# Mutual neutralisation in merged beams: what does the $1/E$ law assume?

**Question**

I am modelling $\mathrm{O^+ + O^- \to O + O}$ in merged beams with a single curve crossing. The ionic curve is pure Coulomb, the covalent curve is flat, and the ion-pair asymptote lies $\Delta E$ above the covalent one. With $C=e^2/(4\pi\varepsilon_0)$ the crossing sits at $R_x=C/\Delta E$, and

$$\sigma=\pi R_x^2\left(1+\frac{C}{R_xE}\right)\langle 2p(1-p)\rangle .$$

From this I am told that $\sigma\propto 1/E$ and that the rate coefficient goes as $T^{-1/2}$.

My beams are collinear and travel the same way. Both ions have mass 16 amu. The $\mathrm{O^+}$ beam has 10000 eV, and I tune the $\mathrm{O^-}$ beam to 9950, 9900 or 9800 eV. For the crossing I use assumed model parameters: $\Delta E=$ 1.5 eV and a coupling $H_{12}=$ 20 meV. Which assumption turns the formula into $1/E$, and what do I lose by making it?

**Answer**

The assumption is $E\ll\Delta E$: the ions' speed at the crossing comes from their Coulomb attraction, and the collision energy adds nothing to it. It enters in two places, and the second is hidden inside the average. Dropping it gives

$$\sigma E=\pi R_x^2\,\Delta E\;G_0\left[1+\kappa\frac{E}{\Delta E}+\dots\right],$$

with $G_0$ and $\kappa$ derived below. In your model $\kappa=$ 0.984, and the correction at your three settings is 2.05, 8.24 and 33.1 percent.

### Where the assumption enters

**First place: the focusing factor.** Since $C/R_x=\Delta E$, the bracket in your formula is $1+\Delta E/E$. The $1/E$ law drops the 1.

**Second place: the hopping probability.** Let $p$ be the Landau–Zener probability of staying on the same diabatic curve in one passage. The slope difference is $C/R_x^2$, because the covalent curve is flat, so

$$p=\exp\left(-\frac{2\pi H_{12}^2}{\hbar\,(C/R_x^2)\,v_r}\right).$$

Neutralisation needs one hop in two passages. With the interference between the two paths averaged out, that has probability $2p(1-p)$.

Energy and angular momentum conservation fix the radial speed at $R_x$ for impact parameter $b$:

$$\tfrac12\mu v_r^2=E+\Delta E-\frac{Eb^2}{R_x^2}=(E+\Delta E)\,s,\qquad s=1-\frac{b^2}{b_m^2},\qquad b_m^2=R_x^2\left(1+\frac{\Delta E}{E}\right).$$

So $v_r$ depends on $E+\Delta E$. The $1/E$ law replaces this sum by $\Delta E$, which freezes the average at its zero-energy value.

### The average in closed form

Uniform illumination of the disc $b<b_m$ makes $s$ uniform between 0 and 1. Define

$$g=\frac{g_0}{\sqrt{1+\epsilon}},\qquad \epsilon=\frac{E}{\Delta E},\qquad g_0=\frac{2\pi H_{12}^2R_x^2}{\hbar C}\sqrt{\frac{\mu}{2\Delta E}} .$$

Then $p=e^{-g/\sqrt s}$, and the substitution $t=1/\sqrt s$ gives

$$G(g)=\langle2p(1-p)\rangle=\int_0^1 2\left(e^{-g/\sqrt s}-e^{-2g/\sqrt s}\right)ds=4\left[\mathcal E_3(g)-\mathcal E_3(2g)\right],$$

where $\mathcal E_n(x)=\int_1^\infty e^{-xt}t^{-n}\,dt$. The cross section of the model, with no restriction on $E/\Delta E$, is therefore

$$\sigma E=\pi R_x^2\,\Delta E\,(1+\epsilon)\,G\!\left(\frac{g_0}{\sqrt{1+\epsilon}}\right).$$

### The first correction

Expand to first order in $\epsilon$. The prefactor contributes $+1$. The argument of $G$ shifts by $-g_0\epsilon/2$. With $G_0=G(g_0)$ and $\mathcal E_3'=-\mathcal E_2$,

$$\kappa=1-\frac{g_0G'(g_0)}{2G_0}=1+\frac{g_0\left[\mathcal E_2(g_0)-2\mathcal E_2(2g_0)\right]}{2\left[\mathcal E_3(g_0)-\mathcal E_3(2g_0)\right]} .$$

The 1 is the geometric disc you dropped. The other term is the change in hopping caused by the faster passage. It lowers $\kappa$ when $G$ rises with $g$ and raises it when $G$ falls.

**Can the two effects cancel?** No. Write $e^{-x}-e^{-2x}=x\int_1^2e^{-xy}\,dy$ with $x=g/\sqrt s$. Then

$$\frac{G(g)}{g}=\int_0^1\frac{2}{\sqrt s}\int_1^2e^{-gy/\sqrt s}\,dy\,ds,$$

which decreases as $g$ grows. Hence $g\,G'/G<1$ and $\kappa>\tfrac12$ for every coupling. The same monotonicity gives a bound beyond first order:

$$\frac{\sigma E}{(\sigma E)_{E\to0}}>\sqrt{1+\frac{E}{\Delta E}}\qquad(E>0).$$

Within this model, a $1/E$ line anchored at zero energy lies below the cross section at every finite energy.

### Your beams

For collinear beams of equal-mass ions with sharp laboratory energies $W_+$ and $W_-$, the relative speed gives

$$E=\tfrac12\left(\sqrt{W_+}-\sqrt{W_-}\right)^2 .$$

Your parameters put the crossing at $R_x=$ 0.960 nm, with $g_0=$ 0.406 and $G_0=$ 0.452. The last column uses the closed form without expansion.

| $W_-$ (eV) | $E$ (meV) | First correction $\kappa E/\Delta E$ (%) | Full deviation from $1/E$ (%) |
|---|---|---|---|
| 9950 | 31.3 | 2.05 | 2.05 |
| 9900 | 126 | 8.24 | 8.17 |
| 9800 | 505 | 33.1 | 32.1 |

In the last row the $1/E$ law gives 3.89 nm², while the full model gives 5.13 nm².

If you fit a power law, the local exponent is

$$\frac{d\ln\sigma}{d\ln E}=-1+\kappa\frac{E}{\Delta E}+\dots,$$

which is −0.918 to this order in the middle row.

The coupling matters as well. Keep $\Delta E$ fixed, take two further assumed couplings, and ask at what energy the first correction reaches 5 percent:

| $H_{12}$ (meV) | $g_0$ | $\kappa$ | Energy limit (meV) |
|---|---|---|---|
| 10 | 0.102 | 0.671 | 112 |
| 20 | 0.406 | 0.984 | 76.2 |
| 40 | 1.63 | 1.90 | 39.6 |

Of these three, the strongest coupling has the narrowest $1/E$ range: a faster passage there raises the chance of hopping once, which adds to the geometric term.

The collision energy $E$ is varied in the plot, which shows $\sigma E$ from the closed form, divided by its zero-energy value, for the three couplings at fixed $\Delta E=$ 1.5 eV and ion mass 16 amu. The curves leave the $1/E$ law at once, most steeply for the strongest coupling, and all of them stay above the bound $\sqrt{1+E/\Delta E}$.

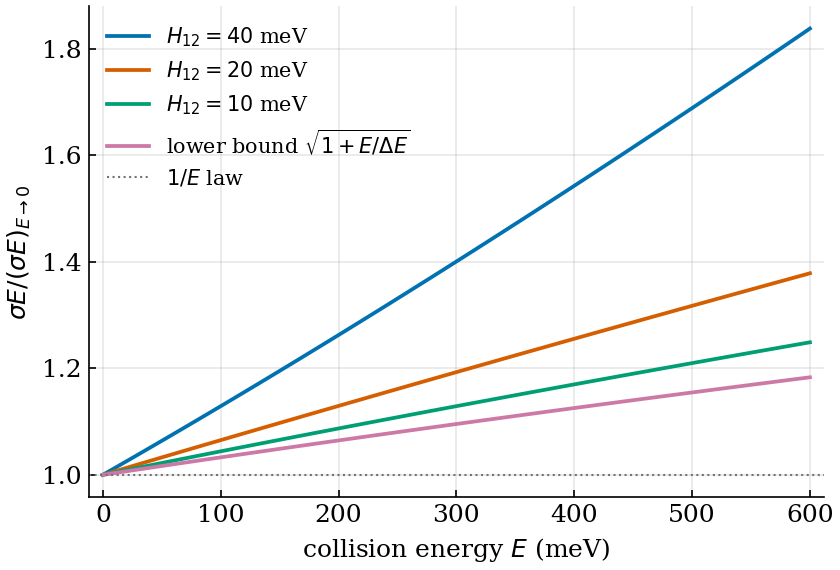

### What happens to $T^{-1/2}$

For a Maxwell distribution of relative velocities with $k_BT\ll\Delta E$, averaging $\sigma v$ gives

$$k(T)=\pi R_x^2\,\Delta E\,G_0\sqrt{\frac{8}{\pi\mu k_BT}}\left[1+\kappa\frac{k_BT}{\Delta E}+\dots\right].$$

The leading term is your $T^{-1/2}$, and the first correction grows as $T^{+1/2}$. At 300 K it amounts to 1.70 percent in your model.

All these percentages belong to the single-crossing model with your assumed $\Delta E$ and $H_{12}$. For another crossing, recompute $g_0$, then $\kappa$, and compare $\kappa E/\Delta E$ with the accuracy you need.